# Inverse problem: electrostriction and the elastic step near a Curie point

## Model and conventions

A single-domain, stress-free crystal plate of a model ferroelectric stands for LiTaO$_3$ approaching its Curie point. Premises:

- The parent phase is centrosymmetric, with a threefold axis along 3. The spontaneous polarisation $P_s>0$ points along $+3$.
- The transition is second order, at $T_c$. Readings are static and isothermal.
- $a>0$, $b>0$, the electrostrictive coefficients $Q$ and the compliance at constant polarisation $s^P$ do not depend on temperature.

$X$ is the stress along 3 (tension positive), $x_i$ are strains in Voigt notation with engineering shear, and $\varepsilon_0\chi_{ii}=\partial P_i/\partial E_i$ at zero stress. With $P=P_3$,

$$G=-\tfrac12a(T_c-T)P^2+\tfrac14bP^4-\tfrac12s^PX^2-Q_{33}XP^2,$$

$$E_3=\frac{\partial G}{\partial P},\qquad x_3=-\frac{\partial G}{\partial X}.$$

## Data

All readings are made for this exercise and rounded as data are.

| $T$ (K) | $\chi_{33}$ | $d_{33}$ (nm/V) |
|---|---|---|
| 850 | 2010 | 0.138 |
| 860 | 2650 | 0.157 |
| 870 | 4020 | 0.195 |
| 880 | 7950 | 0.272 |

Further readings:

- At 850 K: $P_s=$ 0.130 C/m², $d_{31}=$ −0.0455 nm/V, $d_{15}=$ 0.00345 nm/V, $\chi_{11}=$ 55.0.
- Compliance $s_{33}$ at constant field: 5.55 × 10⁻¹² Pa⁻¹ at 880 K and 4.51 × 10⁻¹² Pa⁻¹ at 900 K.

Relative standard errors, rounding included and all independent: $r_\chi=$ 0.01 for each susceptibility, $r_d=$ 0.01 for each piezoelectric coefficient, $r_P=$ 0.02 for $P_s$, $r_s=$ 0.005 for each compliance.

**Task.** Find $T_c$, $a$, $b$, $Q_{33}$, $Q_{13}$ and $Q_{44}$ with their standard errors. Test the model on the compliances.

## Forward relations

The derivatives of $G$ are

$$E_3=-a(T_c-T)P+bP^3-2Q_{33}XP,\qquad x_3=s^PX+Q_{33}P^2.$$

At $E_3=X=0$ below $T_c$:

$$P_s^2=\frac{a(T_c-T)}{b},\qquad \frac{1}{\varepsilon_0\chi_{33}}=-a(T_c-T)+3bP_s^2=2a(T_c-T)=2bP_s^2.$$

Differentiating $x_3$ with respect to field gives biased electrostriction:

$$d_{33}=2Q_{33}\varepsilon_0\chi_{33}P_s=\frac{Q_{33}}{\sqrt{ab(T_c-T)}}.$$

So $|d_{33}|$ diverges as $(T_c-T)^{-1/2}$ for $Q_{33}\neq0$.

Likewise $x_1=Q_{13}P_3^2$ at $P_1=P_2=0$. To first order in $P_1$ at $P_2=0$, $x_5=Q_{44}P_1P_3$. Hence

$$d_{31}=2Q_{13}\varepsilon_0\chi_{33}P_s,\qquad d_{15}=Q_{44}\varepsilon_0\chi_{11}P_s.$$

At constant field, $dE_3=0$ gives $\partial P/\partial X=2Q_{33}P_s\varepsilon_0\chi_{33}$, so

$$s^E_{33}=s^P+4Q_{33}^2P_s^2\varepsilon_0\chi_{33}=s^P+\frac{2Q_{33}^2}{b}.$$

Above $T_c$, $P_s=0$ and $s^E_{33}=s^P$. On cooling, the compliance steps up by $\Delta s=2Q_{33}^2/b$.

## What the data can fix

Replace $b\to\lambda^2b$ and $Q_{33}\to\lambda Q_{33}$ with $\lambda>0$. Then $\chi_{33}$, $d_{33}$ and $\Delta s$ keep their values, while $P_s\to P_s/\lambda$. The first three therefore fix $Q_{33}^2/b$ but not $b$ and $Q_{33}$ separately; the reading of $P_s$ separates them.

Eliminating $P_s$ gives the combination that needs no polarisation reading:

$$\frac{d_{33}^2}{\varepsilon_0\chi_{33}}=\frac{2Q_{33}^2}{b}=\Delta s.$$

## Inversion

**Step 1: $T_c$ and $a$.** Let $y_i=1/\chi_{33}(T_i)$. The model gives $y=B(T_c-T)$ with $B=2a\varepsilon_0$. For four temperatures of spacing $\tau$ and mean $\bar T$, unweighted least squares gives

$$B=\sum_i\beta_iy_i,\quad \beta=\frac{(3,\,1,\,-1,\,-3)}{10\tau},\qquad T_c=\bar T+\frac{\bar y}{B}.$$

Result: $T_c=$ 890.1 K and $a=B/(2\varepsilon_0)=$ 7.02 × 10⁵ V m C⁻¹ K⁻¹.

**Step 2: $b$.** The fitted line at $T_1$ is

$$\hat y_1=\sum_iw_iy_i,\quad w=\frac{(7,\,4,\,1,\,-2)}{10},\qquad b=\frac{\hat y_1}{2\varepsilon_0P_s^2}.$$

Result: $b=$ 1.67 × 10⁹ V m⁵ C⁻³.

**Step 3: $Q_{33}$.** Each row of the table gives $K_i=d_{33,i}^2y_i/\varepsilon_0$. Their mean is $\bar K=$ 1.06 × 10⁻¹² Pa⁻¹. Since $d_{33}>0$, the positive root applies:

$$Q_{33}=\sqrt{\bar Kb/2}.$$

Result: $Q_{33}=$ 0.0297 m⁴ C⁻².

**Step 4: the other coefficients.**

$$Q_{13}=\frac{d_{31}\hat y_1}{2\varepsilon_0P_s},\qquad Q_{44}=\frac{d_{15}}{\varepsilon_0\chi_{11}P_s}.$$

Results: $Q_{13}=$ −0.00986 m⁴ C⁻² and $Q_{44}=$ 0.0545 m⁴ C⁻².

## How the errors carry through

Work to first order. A relative error in $\chi_{33,i}$ gives the opposite relative error in $y_i$.

**Line parameters.** From $\delta T_c=\delta\bar y/B-\bar y\,\delta B/B^2$,

$$\delta T_c=\sum_ic_i\,\delta y_i,\qquad c_i=\frac{1}{B}\left[\frac14-(T_c-\bar T)\beta_i\right].$$

Independence then gives

$$\sigma_{T_c}^2=r_\chi^2\sum_i(c_iy_i)^2,\qquad r_a^2=r_\chi^2\sum_i\left(\frac{\beta_iy_i}{B}\right)^2.$$

**Coupling parameters.** Define the shares $g_i=K_i/(4\bar K)$ and $h_i=w_iy_i/\hat y_1$. Then

$$\frac{\delta\bar K}{\bar K}=\sum_ig_i\left(2\frac{\delta d_i}{d_i}+\frac{\delta y_i}{y_i}\right),\qquad \frac{\delta b}{b}=\sum_ih_i\frac{\delta y_i}{y_i}-2\frac{\delta P_s}{P_s}.$$

The same $y_i$ enter both, so their contributions to $Q_{33}$ are added before squaring:

$$\frac{\delta Q_{33}}{Q_{33}}=\sum_ig_i\frac{\delta d_i}{d_i}+\frac12\sum_i(g_i+h_i)\frac{\delta y_i}{y_i}-\frac{\delta P_s}{P_s}.$$

The relative variances are

$$r_K^2=(4r_d^2+r_\chi^2)\sum_ig_i^2,\qquad r_b^2=r_\chi^2\sum_ih_i^2+4r_P^2,$$

$$r_{Q33}^2=r_d^2\sum_ig_i^2+\frac{r_\chi^2}{4}\sum_i(g_i+h_i)^2+r_P^2,$$

$$r_{Q13}^2=r_d^2+r_\chi^2\sum_ih_i^2+r_P^2,\qquad r_{Q44}^2=r_d^2+r_\chi^2+r_P^2.$$

| Parameter | Value | Standard error | Unit |
|---|---|---|---|
| $T_c$ | 890.1 | 0.25 | K |
| $a$ | 7.02 × 10⁵ | 9100 | V m C⁻¹ K⁻¹ |
| $b$ | 1.67 × 10⁹ | 6.8 × 10⁷ | V m⁵ C⁻³ |
| $Q_{33}$ | 0.0297 | 6.4 × 10⁻⁴ | m⁴ C⁻² |
| $Q_{13}$ | −0.00986 | 2.3 × 10⁻⁴ | m⁴ C⁻² |
| $Q_{44}$ | 0.0545 | 0.0013 | m⁴ C⁻² |

The polarisation reading supplies more than half of the variance of both $b$ and $Q_{33}$. It cancels in $2Q_{33}^2/b=\bar K$, whose relative error $r_K=$ 0.011 is smaller than $r_b=$ 0.041.

## Tests of the model

**Elastic step.** The compliances were not used in the inversion. They give

$$\Delta s=s_{33}(T_4)-s_{33}(T_5),\qquad \sigma_{\Delta s}=r_s\sqrt{s_{33}(T_4)^2+s_{33}(T_5)^2}.$$

- Direct: 1.04 × 10⁻¹² ± 3.6 × 10⁻¹⁴ Pa⁻¹.
- From $\bar K$: 1.06 × 10⁻¹² ± 1.2 × 10⁻¹⁴ Pa⁻¹.

The two differ by less than the direct standard error. The subtraction makes the direct value the less precise one.

**Divergence.** The fitted $T_c$ predicts

$$\frac{d_{33}(T_4)}{d_{33}(T_1)}=\sqrt{\frac{T_c-T_1}{T_c-T_4}}=$$ 

1.99; the readings give 1.97. The relative difference is less than $2r_d$, so the readings are compatible with the exponent $-1/2$ at that tolerance.

Do the two readings between these end points follow the same law? The plot shows $d_{33}=Q_{33}/\sqrt{ab(T_c-T)}$ against temperature, with $a$, $b$, $Q_{33}$ and $T_c=$ 890.1 K fixed at their fitted values, together with all four readings. The readings lie close to the curve, which steepens towards $T_c$; its height was fitted to these same readings through $\bar K$, so it is the shape that is tested.

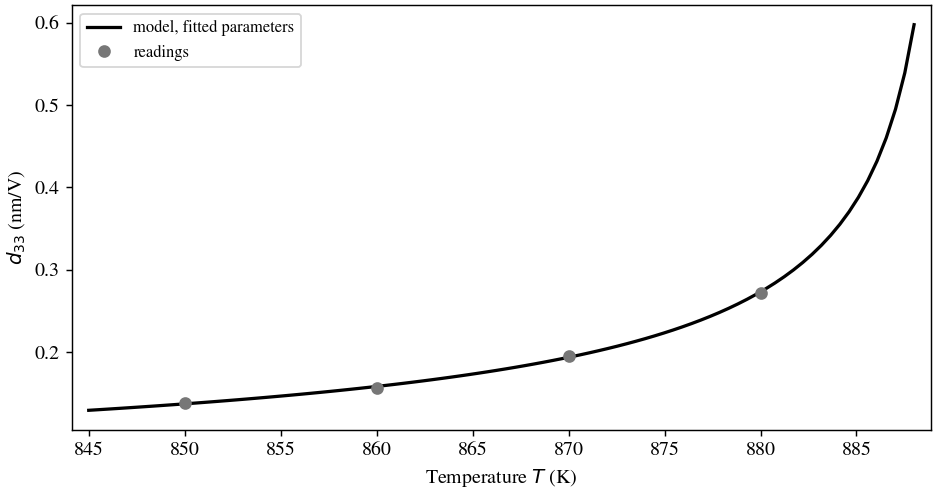

